# Boltzmann–Matano inversion of a diffused profile

## The premises

**Student:** A diffusivity that depends on concentration makes the diffusion equation nonlinear. If I cannot solve that equation for a general $D(C)$, how can I get $D(C)$ out of a profile?

**Lecturer:** Once the profile is known, the unknown is $D$, and the equation is linear in $D$. We shall reduce it to an ordinary differential equation, integrate once and solve for $D$. We need four premises.

1. The dopant moves along one coordinate $x$ in a rigid host at constant, uniform temperature, and is neither created nor lost. Its concentration $C(x,t)\ge 0$ counts atoms per unit volume, and its flux $J$ is positive toward increasing $x$.
2. The flux is $J=-D\,\partial C/\partial x$, where $D$ is a continuous function of $C$ alone. It is positive for $C>0$ and may vanish at $C=0$.
3. The start is one of two kinds. With a *constant source*, the solid fills $x>0$, holds no dopant at $t=0$, and has a fixed surface kept at $C(0,t)=C_s$. With a *step*, the solid fills the whole axis, and at $t=0$ it has $C=C_s$ for $x<0$ and $C=0$ for $x>0$.
4. For $t>0$, both $C$ and $J$ are continuous and tend to zero as $x\to+\infty$. For the step, also $C\to C_s$ and $J\to0$ as $x\to-\infty$. The problem has a unique solution with these properties.

Conservation of atoms means $\partial C/\partial t=-\partial J/\partial x$, so the first two premises give

$$\frac{\partial C}{\partial t}=\frac{\partial}{\partial x}\left[D(C)\,\frac{\partial C}{\partial x}\right].\tag{1}$$

**Student:** I object to the second premise. An ionised dopant sets up an electric field and drifts in it. Where is the drift term?

**Lecturer:** It can be contained in $D$. Take singly ionised donors of charge $q$, with a field-free diffusivity $D^*(n)$ that depends on the local electron density $n$. With the Einstein relation for their mobility, the flux in a field $E$ is

$$J=-D^*\frac{\partial C}{\partial x}+\frac{qD^*}{k_BT}\,CE .$$

Let the carriers be nondegenerate and in equilibrium. Then $n=n_i\exp(q\psi/k_BT)$, where $n_i$ is the intrinsic density, taken as constant, and $\psi$ is the potential measured from that of intrinsic material. Since $E=-\partial\psi/\partial x$, we have $qE/k_BT=-\partial\ln n/\partial x$.

Assume local neutrality as well, $n-n_i^2/n=C$. Its positive root and the logarithmic derivative of that root are

$$n=\frac{C+\sqrt{C^2+4n_i^2}}{2},\qquad \frac{d\ln n}{dC}=\frac{1}{\sqrt{C^2+4n_i^2}} .$$

The drift term is therefore proportional to $\partial C/\partial x$, and the flux takes the form of premise 2 with

$$D(C)=D^*\big(n(C)\big)\left[1+\frac{C}{\sqrt{C^2+4n_i^2}}\right].$$

The inversion will return this whole coefficient, field factor included. From here on we use the four premises and need no particular mechanism.

## From two variables to one

**Student:** Equation (1) contains a time derivative. A profile taken after one anneal doesn't give me that.

**Lecturer:** It does, through a scaling property. Suppose $C(x,t)$ solves the problem, and form $\tilde C(x,t)=C(\lambda x,\lambda^2t)$ with any $\lambda>0$. The time derivative brings out a factor $\lambda^2$, and the two space derivatives together bring out the same factor. The coefficient $D$ is unaffected, because it depends on the value of the concentration and has no explicit dependence on $x$ or $t$. So $\tilde C$ satisfies (1).

The scaling also maps the point $x=0$, each half-axis and the instant $t=0$ onto themselves. Hence $\tilde C$ meets the same initial and boundary conditions, for either start.

**Student:** That gives you a second solution. You haven't said anything about the first.

**Lecturer:** By the uniqueness in premise 4 they are the same solution, so $C(x,t)=C(\lambda x,\lambda^2t)$ for every $\lambda$. Fix a reference time $t_0$ and choose $\lambda=\sqrt{t_0/t}$. Then $C(x,t)=C(x\sqrt{t_0/t},\,t_0)$, which depends on $x$ and $t$ through a single combination, the Boltzmann variable:

$$C(x,t)=f(\eta),\qquad \eta=\frac{x}{\sqrt t}.\tag{2}$$

Here $x$ is measured from the point that the scaling leaves in place, which is the surface or the initial position of the step. With a prime for $d/d\eta$, the chain rule gives

$$\frac{\partial C}{\partial t}=-\frac{\eta}{2t}\,f',\qquad \frac{\partial C}{\partial x}=\frac{f'}{\sqrt t}.$$

Thus $\partial C/\partial t=-(x/2t)\,\partial C/\partial x$, and the slope of one profile supplies your missing time derivative. The right side of (1) becomes $(Df')'/t$. Multiplying both sides by $t$ leaves

$$-\frac{\eta}{2}\,f'=\big(D(f)\,f'\big)'.\tag{3}$$

## The inversion

**Student:** The formula I am supposed to reach treats depth as a function of concentration. If the profile has a bump, that function doesn't exist. Is that a fifth premise?

**Lecturer:** It follows from (3). Put $G=Df'$, so that $J=-G/\sqrt t$. On any interval where $f>0$ we may divide by $D$, and (3) reads $G'=-\eta G/(2D)$. Starting from any point $\eta_0$ of the interval, its solution is

$$G(\eta)=G(\eta_0)\exp\left[-\int_{\eta_0}^{\eta}\frac{s\,ds}{2D\big(f(s)\big)}\right].$$

The exponential is positive, so on that interval $G$ either keeps one sign or vanishes throughout. The profile has to pass from $C_s$ to zero, so the sign is negative, and $f$ decreases strictly.

If $f$ reaches zero at a finite $\eta$, which we call a front, it stays zero beyond. A profile that rose again would have to keep rising, by the same argument, and could not vanish at infinity. Each concentration between zero and $C_s$ therefore occurs at one depth, and $x(C)$ exists.

**Student:** Then I could expand the derivative in (3), but I would get both $D$ and $dD/dC$.

**Lecturer:** Leave it unexpanded and integrate. Choose a concentration $C_1$ between zero and $C_s$, lying at $\eta_1$, and integrate (3) from there to infinity:

$$-\frac12\int_{\eta_1}^{\infty}\eta f'\,d\eta=G(\infty)-D(C_1)\,f'(\eta_1).$$

The flux vanishes at infinity, so $G(\infty)=0$. On the left, substitute $dC=f'\,d\eta$. The concentration runs from $C_1$ down to zero, and reversing those limits removes the minus sign:

$$\frac12\int_0^{C_1}\eta\,dC=-D(C_1)\,f'(\eta_1).\tag{4}$$

**Student:** What if there is a front? The slope might be infinite there, and you would have dropped a boundary term.

**Lecturer:** The boundary term is the product $Df'$, which is proportional to the flux. Beyond a front the flux is zero, and by premise 4 it is continuous. So the product tends to zero at the front even if the slope diverges, and (4) stands.

Now divide by $f'(\eta_1)$, which we have shown to be nonzero, and write $1/f'=d\eta/dC$. In a profile taken at one time $t$, the substitution $\eta=x/\sqrt t$ brings one factor $1/\sqrt t$ from the derivative and another from the integral. The result is the Boltzmann–Matano formula:

$$\boxed{\,D(C_1)=-\frac{1}{2t}\left(\frac{dx}{dC}\right)_{C_1}\int_0^{C_1}x\,dC\,}\tag{5}$$

The slope is negative and, by (4), the integral is positive, so $D$ comes out positive. The unit of concentration cancels between the two, leaving length squared over time.

**Student:** I don't trust an integral of depth over concentration. I would have expected the number of atoms that have passed the depth $x_1=x(C_1)$.

**Lecturer:** For $x_1\ge0$, that number is one part of it. Call the integral $A(C_1)$. Equation (4) says that the flux at $x_1$ is

$$J(x_1,t)=\frac{A(C_1)}{2t},\qquad A(C_1)=\int_0^{C_1}x\,dC.\tag{6}$$

Write $A$ as $-\int_{x_1}^\infty x\,(\partial C/\partial x)\,dx$ and integrate by parts. The term $xC$ at the far end vanishes: for positive $x$ it is at most $A(C)$, because all lower concentrations lie deeper, and $A=2tJ$ tends to zero. Therefore

$$A(C_1)=x_1C_1+N,\qquad N=\int_{x_1}^{\infty}C\,dx.\tag{7}$$

For $x_1\ge0$ the region beyond $x_1$ starts empty, so your number, per unit area, is $N$. To see why $x_1C_1$ accompanies it, follow a level $C_1$ with $x_1>0$ in time. By (2), both $x_1$ and $N$ are proportional to $\sqrt t$, so their rates of change are $x_1/2t$ and $N/2t$. The region beyond $x_1$ gains atoms through the flux and loses those that its moving boundary passes:

$$\frac{N}{2t}=J-C_1\,\frac{x_1}{2t}.$$

This is (6) again. Formula (5) is that flux divided by the negative of the concentration gradient.

## Where depth is measured from

**Student:** The integral changes if I move the origin. In a step sample I may no longer know where the step was. Doesn't that make $D$ arbitrary?

**Lecturer:** The profile itself locates the origin. For the step, let $C_1$ approach $C_s$ in (6). The depth goes to $-\infty$, where the flux vanishes, so

$$\int_0^{C_s}x\,dC=0 .$$

Suppose you recorded the profile against a coordinate $y$ with an arbitrary zero, so that $x=y-y_M$ for some unknown $y_M$. Substitution gives

$$y_M=\frac{1}{C_s}\int_0^{C_s}y\,dC.\tag{8}$$

The plane $y=y_M$ is the Matano plane, and under our premises it coincides with the initial step. Splitting the integral at that plane and integrating each piece by parts gives the equivalent condition

$$\int_{-\infty}^{y_M}(C_s-C)\,dy=\int_{y_M}^{\infty}C\,dy .$$

The atoms missing on one side equal those gained on the other.

**Student:** So with a constant source I should also construct the plane of equal areas.

**Lecturer:** No. That construction came from a vanishing flux at the high-concentration end, whereas a source feeds atoms through the surface. There the origin is the fixed surface itself. Setting $C_1=C_s$ and $x_1=0$ in (6) and (7) gives

$$A(C_s)=\int_0^\infty C\,dx=Q,\qquad J(0,t)=\frac{Q}{2t},\tag{9}$$

where $Q$ is the dose, the number of atoms taken up per unit area. Moving the origin to the plane of equal areas would set this integral to zero and give a vanishing diffusivity at $C_s$, contrary to premise 2.

**Student:** And if I misplace the origin slightly?

**Lecturer:** Let every depth be recorded as $x+\delta$. The slope is unchanged, and the integral gains $\delta\,C_1$. The apparent diffusivity then has the relative error

$$\frac{D_{\rm app}-D}{D}=\frac{\delta\,C_1}{A(C_1)}.\tag{10}$$

For a constant source, $A/C_1$ is the mean depth of the levels below $C_1$. It decreases as $C_1$ rises, so the relative error is greatest in magnitude at the surface. For a step, $A$ tends to zero as $C_1\to C_s$, so any nonzero $\delta$ makes the relative error diverge at that end.

**Student:** You also assumed that the solid starts empty. What if it already holds some of the same dopant?

**Lecturer:** For a uniform background $C_b<C_s$, the excess $C-C_b$ obeys the same premises. The lower limit in (5) becomes $C_b$. In (8) the lower limit also becomes $C_b$, and the divisor becomes $C_s-C_b$.

## A check and a counterexample

**Student:** Show me that the factor of two is right. A constant diffusivity $D_0$ ought to come back unchanged.

**Lecturer:** With $z=x/(2\sqrt{D_0t})$, the function $C=C_s\operatorname{erfc}z$ satisfies (1) and the constant-source conditions. Its differential is $dC=-(2C_s/\sqrt\pi)\,e^{-z^2}dz$. At the level $C_1$, where $z=z_1$, we get

$$\frac{dx}{dC}=-\frac{\sqrt{\pi D_0t}}{C_s}\,e^{z_1^2},$$

$$A=\frac{4C_s\sqrt{D_0t}}{\sqrt\pi}\int_{z_1}^\infty z\,e^{-z^2}dz=2C_s\sqrt{\frac{D_0t}{\pi}}\;e^{-z_1^2}.$$

Their product is $-2D_0t$, so (5) returns $D_0$ at every concentration.

**Student:** Then why not use it on a drive-in profile too? That also falls smoothly from the surface.

**Lecturer:** A drive-in violates premise 3, and we can calculate the consequence. Put a fixed dose $Q_0$ in a thin sheet at a sealed surface, and let it spread with constant $D_0$. The solution of (1) is the Gaussian

$$C=\frac{Q_0}{\sqrt{\pi D_0t}}\,e^{-z^2}.$$

Its surface concentration falls with time, so it is not of the form (2). Its slope gives $dx/dC=-2D_0t/(xC)$, and (7) gives $A=xC+Q_0\operatorname{erfc}z$. Inserting these in (5) produces

$$D_{\rm app}=D_0\left[1+\frac{\sqrt\pi}{2z}\,e^{z^2}\operatorname{erfc}z\right].$$

This exceeds $D_0$ at every depth and diverges at the surface. You would infer a concentration dependence in a sample that has none.

**Student:** So the formula gives me an answer whether or not the premises hold. How would I find out?

**Lecturer:** The shape of one profile cannot confirm them. Take a continuous profile of finite dose that falls from a surface and is smooth, with negative slope, wherever $C>0$. Define $D(C)$ by (5), and suppose that it tends to a finite limit as $C\to0$, so that it meets premise 2. Then (4) holds by construction, and differentiating it gives (3). That profile is thus a constant-source solution for the diffusivity you have just defined.

A second anneal time does provide a test. By (2), the two profiles must coincide when plotted against $x/\sqrt t$. If they do not, at least one premise has failed.

## Phosphorus into germanium

**Student:** Let me see it done with numbers.

**Lecturer:** Take a model of phosphorus diffused into germanium from a constant source, at one fixed temperature, for $t=$ 1200 s. We assume the four premises, a surface concentration $C_s$ of 3.0 × 10¹⁹ cm$^{-3}$, and a profile ending in a front at an assumed depth $x_f$ of 600 nm. For its shape we assume

$$C=C_s\sqrt{1-\frac{x}{x_f}}\quad\text{for }0\le x\le x_f,$$

with $C=0$ beyond. The diffusivity we extract belongs to this model profile and is not a measured property of germanium.

With $u=C/C_s$, the depth is $x=x_f(1-u^2)$. The two ingredients of (5) are

$$\frac{dx}{dC}=-\frac{2x_fu}{C_s},\qquad A=C_sx_f\int_0^u(1-v^2)\,dv=C_sx_f\left(u-\frac{u^3}{3}\right).$$

Multiplying them together and by $-1/2t$ gives

$$D=\frac{x_f^2}{t}\,u^2\left(1-\frac{u^2}{3}\right).\tag{11}$$

The scale $x_f^2/t$ is 3.00 × 10⁻¹² cm²/s. At five equally spaced levels the values are these:

| $u$ | $x$ (nm) | $-dx/dC$ (cm⁴) | $A$ (cm⁻²) | $D$ (cm²/s) |
|---|---|---|---|---|
| 0.2 | 576 | 8.00 × 10⁻²⁵ | 3.55 × 10¹⁴ | 1.18 × 10⁻¹³ |
| 0.4 | 504 | 1.60 × 10⁻²⁴ | 6.82 × 10¹⁴ | 4.54 × 10⁻¹³ |
| 0.6 | 384 | 2.40 × 10⁻²⁴ | 9.50 × 10¹⁴ | 9.50 × 10⁻¹³ |
| 0.8 | 216 | 3.20 × 10⁻²⁴ | 1.13 × 10¹⁵ | 1.51 × 10⁻¹² |
| 1.0 | 0 | 4.00 × 10⁻²⁴ | 1.20 × 10¹⁵ | 2.00 × 10⁻¹² |

The diffusivity rises by a factor of 16.9 from the first row to the last. Its local exponent is $d\ln D/d\ln C=2-2u^2/(3-u^2)$, which goes from 2 at the front to 1 at the surface.

**Student:** Equation (11) has $t$ in it, although $D$ was supposed to depend on concentration alone. And the profile has an infinite slope at the front. Does it really solve (1)?

**Lecturer:** By (2) the front moves as $x_f=k\sqrt t$ with constant $k$, so $x_f^2/t=k^2$ does not depend on time. For the direct check, differentiate $u^2=1-x/(k\sqrt t)$:

$$\frac{\partial u}{\partial x}=-\frac{1}{2uk\sqrt t},\qquad \frac{\partial u}{\partial t}=\frac{1-u^2}{4ut}.$$

With (11), the flux and its derivative are

$$J=\frac{C_sk}{2\sqrt t}\left(u-\frac{u^3}{3}\right),\qquad -\frac{\partial J}{\partial x}=C_s\,\frac{1-u^2}{4ut}=\frac{\partial C}{\partial t}.$$

So (1) is satisfied, and the flux goes to zero at the front, as premise 4 requires.

**Student:** Suppose I had just the tabulated depths and the front position, with no formula for the curve.

**Lecturer:** Take the level $u=$ 0.6, with the spacing $\Delta u=$ 0.2. A central difference between the neighbouring rows gives 2.40 × 10⁻²⁴ cm⁴ for $-dx/dC$. The trapezoidal rule, from the front up to that level, gives 9.43 × 10¹⁴ cm⁻² for $A$. Formula (5) then yields 9.43 × 10⁻¹³ cm²/s, which is 0.76 % below the tabulated value.

That difference comes from the area, since a central difference reproduces the slope of a parabola. Each trapezoid falls short by $C_sx_f(\Delta u)^3/6$, and there are $u/\Delta u$ of them, so the relative deficit is $(\Delta u)^2/(6-2u^2)$.

The origin matters more in this example. If every depth were overstated by 20 nm, equation (10) would put $D$ too high by 3.8 % at that level and by 5.0 % at the surface.

Inverting the model profile with (5) gives the diffusivity (11), plotted here against $u$ for $x_f=$ 600 nm and $t=$ 1200 s. The points, obtained from the tabulated depths by central differences and the trapezoidal rule, lie only just below that curve. The two outer curves show the larger error from overstating or understating every depth by $\delta=$ 20 nm, which grows toward the surface, at $u=1$.

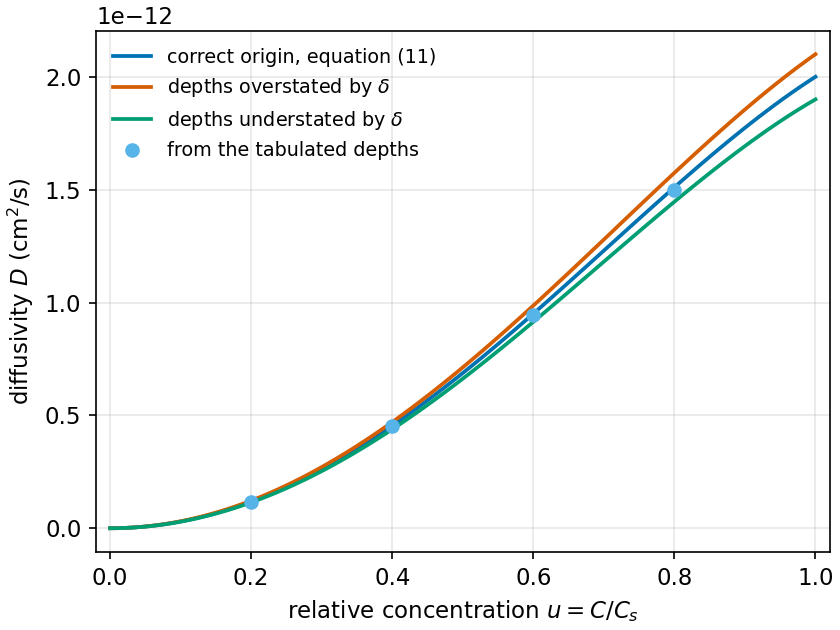

**Student:** And what does the model predict that a second anneal could contradict?

**Lecturer:** By (9) the dose is $Q=\tfrac23C_sx_f$, or 1.20 × 10¹⁵ cm⁻², and the surface flux at the end of the anneal is 5.00 × 10¹¹ cm⁻² s⁻¹. An anneal four times as long must double every depth, putting the front at 1200 nm and raising the dose to 2.40 × 10¹⁵ cm⁻². In (5) the slope and the integral then each double while $t$ quadruples. The inversion must therefore return the same curve $D(C)$, with the same surface value of 2.00 × 10⁻¹² cm²/s.